# Heat flow as an area

A molecule joining two pieces of material passes heat by vibrating. Its **thermal conductance** is the heat flow for each kelvin of temperature difference between the two sides. Every range of vibrational energy adds its share, so the total conductance is the area under a curve.

The figure shows a calculation for a simple model of a four-carbon chain at 300 K. The same molecule is held between two kinds of lead, each a row of atoms joined by ideal springs. The soft leads have heavy atoms and weak springs; the hard leads have light atoms and stiff springs.

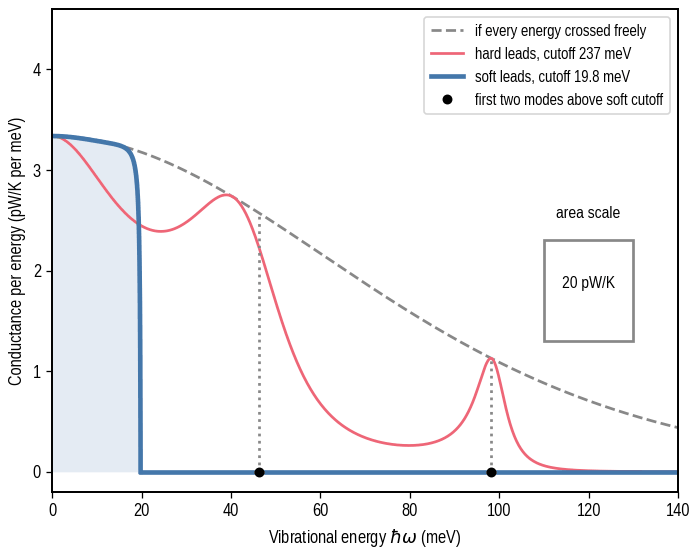

Start with the shaded region. It is almost exactly as wide as the grey box, so its height on the vertical axis tells you how many boxes it holds. Multiply by 20 pW/K, and take off a little for the rounded corner. This is the whole conductance with soft leads.

The blue curve stops there because heavy atoms on weak springs cannot pass on a faster vibration as a travelling wave. The molecule can still vibrate faster: the black dots mark two such vibrations. Above the first dot, the dashed curve keeps about three quarters of its starting height: each kelvin of warming gives this vibration about three quarters of the energy it gives a very slow one. What it lacks is a way out through the leads. (Real springs are not ideal, and would let some of its heat leak away.)

How much heat could pass beyond the blue edge if the leads allowed it? Cut the area under the red curve into strips 20 meV wide, starting at 20 meV. Judge the average height of the first strip yourself. The next four average roughly 1.7, 0.4, 0.5 and 0.2, which makes 2.8 boxes, or 56 pW/K. Add your first strip, and compare the sum with the shaded area: the hard leads carry more heat in the range closed to the soft leads than the soft leads carry altogether.